**Left panel, Γ–X, where each curve meets the dotted line.** Both bands hold one electron per atom, yet blue reaches the Fermi level closer to Γ than the free-electron sphere does. A short radius along [100] has two possible explanations: a surface that is warped but closed, or one that opens into necks along [111]. Volume conservation demands extra reach elsewhere but doesn't choose between them, so measuring this radius more precisely won't settle the question.

**At L, the height of each curve.** Here the choice is made. Compare each level with the dotted line: a filled state at L means that the surface reaches the zone face and joins its periodic copy.

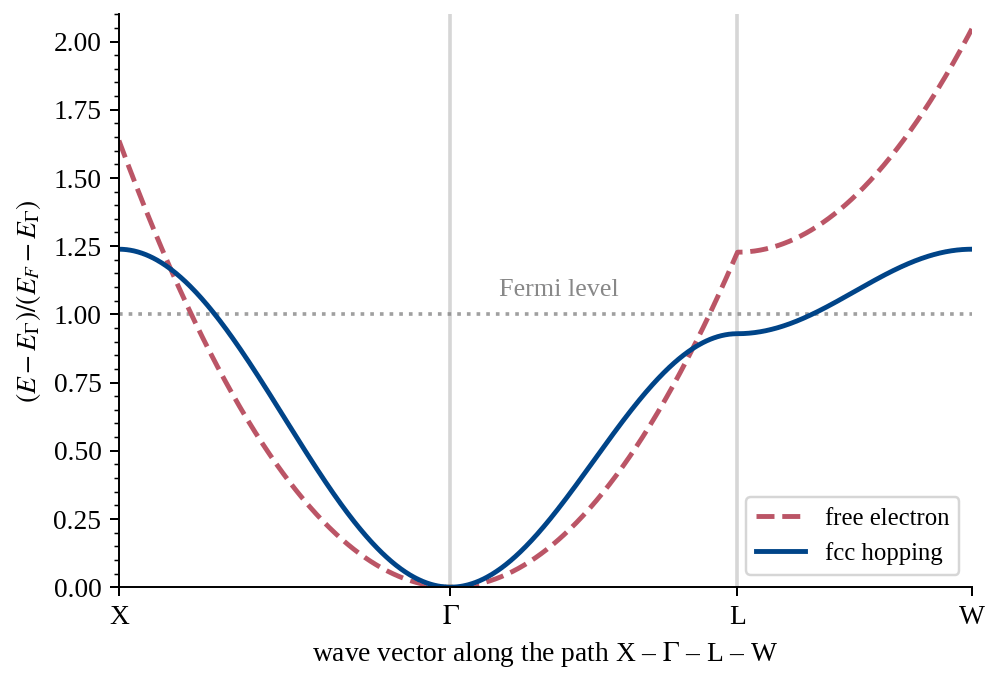

**Between L and W, the blue crossing.** This is the neck's edge. Read its distance from L as a fraction $f$ of the L–W segment, whose length is $0.905\,k_F$, with $k_F$ the free-electron Fermi radius. For a nearly circular neck, quantum oscillations with the field along [111] should show a frequency

$$F_{\rm neck}\approx(0.905f)^2F_0,$$

where $F_0$ belongs to the sphere's equator. Your $f$ should put it below a tenth of $F_0$, where no harmonic of the equatorial orbit can lie. A surface that closes before L has no such waist.

**At L again, the blue slopes on both sides.** Energy peaks at L coming from Γ and rises again towards W: a saddle. Just above it, the constant-energy surface is a hyperboloid. That supplies the control against a small closed pocket, which could also give a low frequency. Tilt the field away from [111]: the waist orbit must vanish beyond some angle, while a closed pocket keeps an orbit at every angle.

**Blue curve, before setting the field range.** It is a half-filled nearest-neighbour hopping model, with wider necks than copper's. For copper, a neck radius of roughly $0.2\,k_F$ puts the search near $0.04\,F_0$.